# The hard-edge assumption in the stigmatic sector magnet

A uniform sector magnet of bend angle $\varphi$ and radius $\rho$, with both pole faces rotated by an angle $\beta$, images a point to a point in both transverse planes when

$$\tan\beta=\tfrac12\tan\frac{\varphi}{2},\qquad L=\frac{2\rho}{\tan(\varphi/2)}=\frac{\rho}{\tan\beta}.\tag{1}$$

Here $L$ is the distance along the reference ray from the object to the entrance face, and also from the exit face to the image. The rays from the object point run parallel to the reference ray at the symmetry plane, halfway round the bend.

Equation (1) assumes a **hard edge**: the field jumps between zero and its full value at each face. When the jump is replaced by a fringe of finite length, the vertical focusing weakens at first order in that length and the horizontal focusing does not. The two foci then separate.

## Premises and conventions

- The ions are singly charged, positive and nonrelativistic, and space charge is left out. An ion of momentum $P$ in the interior field $B_0$ has $\rho=P/(eB_0)$. We take $0<\varphi<\pi$.
- The magnet is mirror symmetric about its horizontal median plane, $y=0$, and about the vertical symmetry plane halfway round the bend.
- The coordinate $x$ is the horizontal displacement from the reference ray, positive outward. A prime is a derivative with respect to path length $s$. The ray equations are linearised in $x$, $y$ and their slopes.
- The angle $\beta$ lies between the reference ray and the normal to the face. It is positive when the rotation shortens the path of the outer rays in the field.
- The faces are straight, and the field does not vary along them.

## The imaging conditions

Inside the magnet the rays obey $x''=-x/\rho^2$ and $y''=0$. We describe each face as a thin lens with dimensionless strengths $t_x$ and $t_y$:

$$\Delta x'=+\frac{t_x}{\rho}\,x,\qquad \Delta y'=-\frac{t_y}{\rho}\,y .$$

At a hard edge, a ray displaced outward by $x$ enters the field later by a path $x\tan\beta$. It misses a deflection $x\tan\beta/\rho$, so $t_x=\tan\beta$. The strength $t_y$ is derived in the next section.

A ray that leaves the object point with horizontal slope $\alpha$ passes the entrance face with $x=\alpha L$ and $x'=\alpha(1+Lt_x/\rho)$. At the symmetry plane its slope is

$$x'=\alpha\left(1+\frac{Lt_x}{\rho}\right)\cos\frac{\varphi}{2}-\frac{\alpha L}{\rho}\sin\frac{\varphi}{2}.$$

A ray launched with vertical slope $\alpha$ has $y'=\alpha(1-Lt_y/\rho)$ throughout the interior. If a slope vanishes at the symmetry plane, the second half of the ray is the mirror image of the first, and the ray returns to the axis a distance $L$ behind the exit face. Both slopes vanish when

$$t_x+\frac{\rho}{L}=\tan\frac{\varphi}{2},\qquad t_y=\frac{\rho}{L}.\tag{2}$$

Equation (1) is the solution of (2) for $t_x=t_y=\tan\beta$. The hard edge is needed to make these two strengths equal.

## Where the hard edge enters

Take right-handed axes $(u,v,y)$ at the entrance face, with $u$ along the normal into the magnet and $v$ along the face. In the median plane write $B_y=B_0h(u)$. The profile $h$ rises from 0 to 1 over a distance much smaller than $\rho$ and approaches both limits at least exponentially. The two fringes do not overlap, and the object and image lie outside them. Integrals over $u$ without limits run across one whole fringe.

The field in the gap is curl free, so $\partial B_u/\partial y=\partial B_y/\partial u$. To first order in $y$ this gives a component normal to the face,

$$B_u=B_0\,y\,h_u,\qquad h_u\equiv\frac{dh}{du}.$$

Let $\theta(u)$ be the angle of the horizontal motion, measured from the $u$ axis towards the $v$ axis. It starts at $\beta$, and $du=\cos\theta\,ds$. The $v$ component of the Lorentz force gives $d(\sin\theta)/du=-h/\rho$, or

$$\sin\theta(u)=\sin\beta-\frac{A(u)}{\rho},\qquad A(u)=\int_{-\infty}^{u}h(w)\,dw.\tag{3}$$

We put the origin $u=0$ at the **effective edge**, defined by $\int u\,h_u\,du=0$. Integration by parts then gives $A(u)=u$ beyond the fringe, as for a hard edge at $u=0$. Distances such as $L$ are measured from this plane.

The vertical force comes from $B_u$ acting on the velocity component along the face, and gives $y''=-(y/\rho)\,h_u\sin\theta$. With $u$ as the independent variable,

$$\frac{dy}{du}=\frac{y'}{\cos\theta},\qquad \frac{dy'}{du}=-\frac{y}{\rho}\,h_u\tan\theta.\tag{4}$$

The total vertical kick is therefore

$$\Delta y'=-\frac1\rho\int y(u)\,\tan\theta(u)\,h_u\,du.\tag{5}$$

**The assumption enters in this integral.** For a hard edge $h_u$ is a delta function. The factors $y$ and $\tan\theta$ come out of the integral with their incoming values, and $t_y=\tan\beta$. In a fringe of finite length, both factors change while the kick is being delivered.

## The first correction

### Vertical plane

Follow a ray that arrives parallel to the median plane at height $y_0$, and keep terms of first order in $A/\rho$.

The first effect is that the ion has begun to turn towards the normal. Since $d(\tan\theta)/d(\sin\theta)=1/\cos^3\theta$, equation (3) gives

$$\tan\theta\simeq\tan\beta-\frac{A}{\rho\cos^3\beta}.$$

The second effect is that the part of the kick already received has lowered the ray. To lowest order the second of equations (4) gives $y'=-y_0h\tan\beta/\rho$. Inserting this in the first and integrating,

$$y\simeq y_0\left(1-\frac{A\sin\beta}{\rho\cos^2\beta}\right).\tag{6}$$

The product that appears in (5) is

$$y\tan\theta\simeq y_0\left(\tan\beta-\frac{A}{\rho}\,\frac{1+\sin^2\beta}{\cos^3\beta}\right).$$

Both effects thus involve the same integral of the profile. We integrate it by parts, using $h-1$ as the antiderivative of $h_u$. The boundary term $(h-1)A$ vanishes on both sides of the fringe, which leaves

$$\int A\,h_u\,du=\int h\,(1-h)\,du\equiv\ell .$$

We call $\ell$ the **fringe length**. It is zero for a hard edge and positive for a gradual rise from 0 to 1. The vertical strength becomes

$$\boxed{\;t_y=\tan\beta-\delta,\qquad \delta=\frac{\ell}{\rho}\,\frac{1+\sin^2\beta}{\cos^3\beta}\;}\tag{7}$$

In the numerator, the 1 comes from the turning of the ray and the $\sin^2\beta$ from its change of height. Both weaken the lens.

To this order the lens is still thin and still sits at the effective edge. Beyond the fringe $A=u$, so the outgoing ray (6) extrapolates back to $y_0$ at $u=0$. A ray aimed at $y=0$ on the effective edge has $y\propto u$, and its kick (5) is proportional to $\int u\,h_u\,du=0$. The exit face is the entrance face traversed backwards and has the same strength.

### Horizontal plane

Beyond the fringe, equation (3) gives the same direction $\theta(u)$ as a hard edge does, for any entrance angle and momentum. The two trajectories differ by a displacement along the face. Integrating $dv/du=\tan\theta$ for each and subtracting gives, to leading order,

$$\Delta v=-\frac{1}{\rho\cos^3\beta}\int\big[A(u)-\max(u,0)\big]\,du.\tag{8}$$

The integrand is of the order of the fringe length and extends over a range of the same order. Hence $\Delta v/\rho$ is of second order in $\ell/\rho$. At first order $t_x=\tan\beta$ still holds, and the horizontal image stays where (1) puts it.

The mass dispersion is unchanged for the same reason. An ion with a small momentum excess obeys $x''=-x/\rho^2+\Delta P/(P\rho)$ in the interior. If it enters along the reference ray, it arrives at the image plane with

$$x=\Big\{\rho(1-\cos\varphi)+L\big[\sin\varphi+(1-\cos\varphi)\tan\beta\big]\Big\}\frac{\Delta P}{P}=4\rho\,\frac{\Delta P}{P},$$

where the last step uses (1). At equal kinetic energy $\Delta P/P=\Delta m/(2m)$, so neighbouring masses are separated by $2\rho\,\Delta m/m$.

## What happens to the image

Suppose the magnet is built to (1), and let $\varepsilon=\delta/\tan\beta$ be the fractional loss of vertical strength. With the lens (7) at each face, a ray launched with vertical slope $\alpha$ proceeds as follows.

| Position | Height $y$ | Slope $y'$ |
|---|---|---|
| Just after the entrance face | $\alpha L$ | $\alpha\varepsilon$ |
| Just before the exit face | $\alpha L(1+\varphi\delta)$ | $\alpha\varepsilon$ |
| Just after the exit face | $\alpha L(1+\varphi\delta)$ | $-\alpha[(1-\varepsilon)(1+\varphi\delta)-\varepsilon]$ |

The second row uses the interior path length $\rho\varphi$, with $\varphi$ in radians, and the relation $\rho\varepsilon=L\delta$. A further drift $L$ brings the ray to the horizontal image, where the mass slit stands. Its height there is

$$y_{\rm slit}=\alpha L\,\varepsilon\,(2+\varphi\delta).\tag{9}$$

A point source therefore appears at the slit as a vertical line. Provided the ray is converging after the exit face, it crosses the median plane behind the slit, at a distance

$$\Delta z=\frac{L\,\varepsilon\,(2+\varphi\delta)}{(1-\varepsilon)(1+\varphi\delta)-\varepsilon}.\tag{10}$$

The leading term of this astigmatism is

$$\Delta z_1=2L\varepsilon=2\ell\,\frac{1+\sin^2\beta}{\sin^2\beta\,\cos\beta}.\tag{11}$$

The radius has cancelled. At a fixed bend angle and fringe length, a larger magnet has the same first-order astigmatism, because the smaller $\varepsilon$ is offset by the longer $L$.

## Size in a 70° analyser for P⁺

Consider a model analyser for a medium-current implanter, bending P⁺ of mass 31 amu through 70°. We assume a radius of 0.5 m, an ion energy of 60 keV, and a point source with slopes up to ±0.01 in each plane. The interior field is then 0.393 T. For a given radius and profile, the mass and energy do not appear in (7).

For the fringe we assume the profile

$$h(u)=\frac{1}{1+e^{-u/\ell}},\qquad A(u)=\ell\,\ln\!\left(1+e^{u/\ell}\right),$$

with an assumed $\ell$ of 20 mm. This profile satisfies $h(1-h)=\ell\,h_u$, so its parameter $\ell$ is the fringe length defined above. The integral in (8) equals $\pi^2\ell^2/6$. By (3), the reference ray reaches the symmetry plane at $u=\rho[\sin\beta-\sin(\beta-\varphi/2)]$, which is 15 fringe lengths inside the magnet, so the two fringes are well separated.

| Quantity | Equation | Model value |
|---|---|---|
| Face rotation $\beta$ | (1) | 19.3° |
| Object and image distance $L$ | (1) | 1.43 m |
| Hard-edge strength $\tan\beta$ | (1) | 0.350 |
| Loss of vertical strength $\delta$ | (7) | 0.053 |
| Fractional loss $\varepsilon$ | (7) | 15 % |
| Second-order displacement at one face, $\lvert\Delta v\rvert$ | (8) | 1.6 mm |
| Full height of the line at the slit | (9) | 8.9 mm |
| Astigmatism, leading term $\Delta z_1$ | (11) | 0.43 m |
| Astigmatism $\Delta z$ with the lens (7) | (10) | 0.59 m |

The fringe length is 4.0 % of the radius, yet the leading term alone moves the vertical focus by 21.5 fringe lengths, or 30 % of the image distance. Equation (10) gives a larger shift still, mainly because the weakened lenses reduce the convergence of the outgoing ray to 0.75 of its hard-edge value.

Would a larger magnet remove the astigmatism? The plot shows $\Delta z$ from (10) against the fringe length at a fixed bend of 70°, for radii of 0.5 m, 1.0 m and 2.0 m, together with the leading term (11), which is the same straight line for all three. A larger radius brings the curve down towards this line but not below it, so at this bend angle only a shorter fringe reduces the shift further in a magnet built to (1).

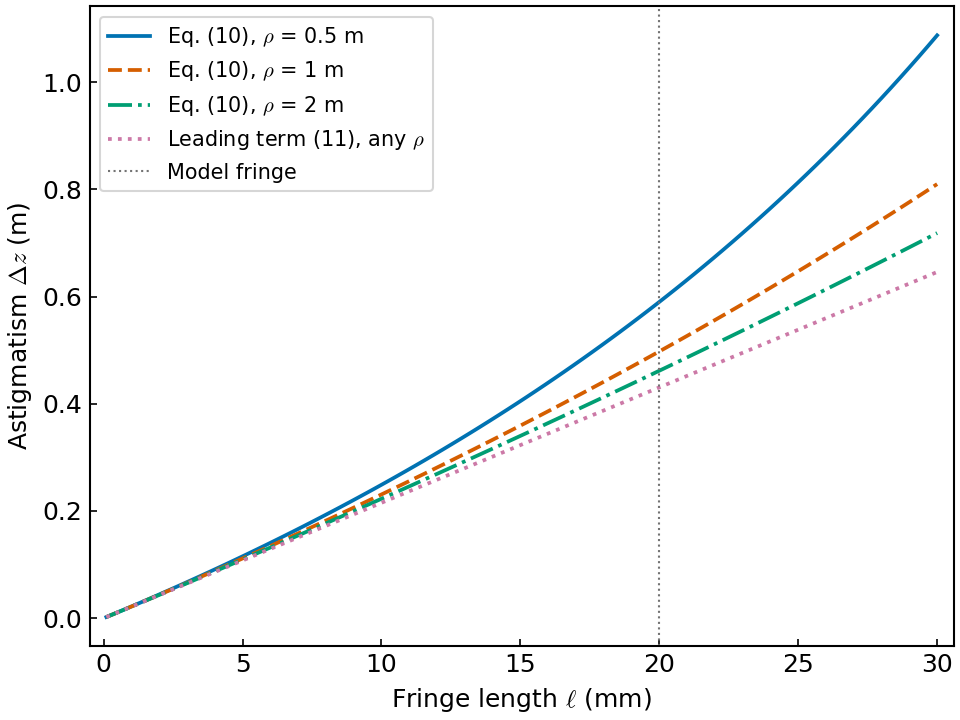

To check the expansion behind (7), we integrate equations (4) numerically across this fringe with the unexpanded angle (3). The result is $t_y$ = 0.301, against 0.297 from (7) and 0.350 for the hard edge. The loss of strength found numerically is 0.94 times $\delta$, so the higher orders change it by less than a tenth in this model.

At the slit, an ion that differs in mass by 1 amu is displaced by 32 mm. The first-order correction leaves this separation and the horizontal focus intact, and its cost is the vertical aperture needed to pass the line. Moving the slit back to the vertical focus (10) would turn the image of the point source into a horizontal line 12 mm wide, spread along the direction in which masses are separated.

## Restoring the stigmatic image

The conditions (2) hold for unequal strengths too. Insert $t_x=\tan\beta^*$ and $t_y=\tan\beta^*-\delta$ for a new face angle $\beta^*$ and a new distance $L^*$. Solving the two conditions gives

$$\tan\beta^*=\tfrac12\tan\frac{\varphi}{2}+\frac{\delta}{2},\qquad \frac{\rho}{L^*}=\tfrac12\tan\frac{\varphi}{2}-\frac{\delta}{2}.$$

Here $\delta$ may be evaluated at the hard-edge angle, since the difference is of second order in $\ell/\rho$. To first order the changes are

$$\beta^*-\beta=\frac{\delta}{2}\cos^2\beta,\qquad L^*-L=\frac{\varepsilon L}{2}.$$

The extra rotation makes up half of the lost vertical strength and weakens the horizontal focusing, and the longer arms bring both planes to a common focus. In the model analyser each face is rotated by a further 1.3°, to 20.6°, and each arm is lengthened by 0.11 m.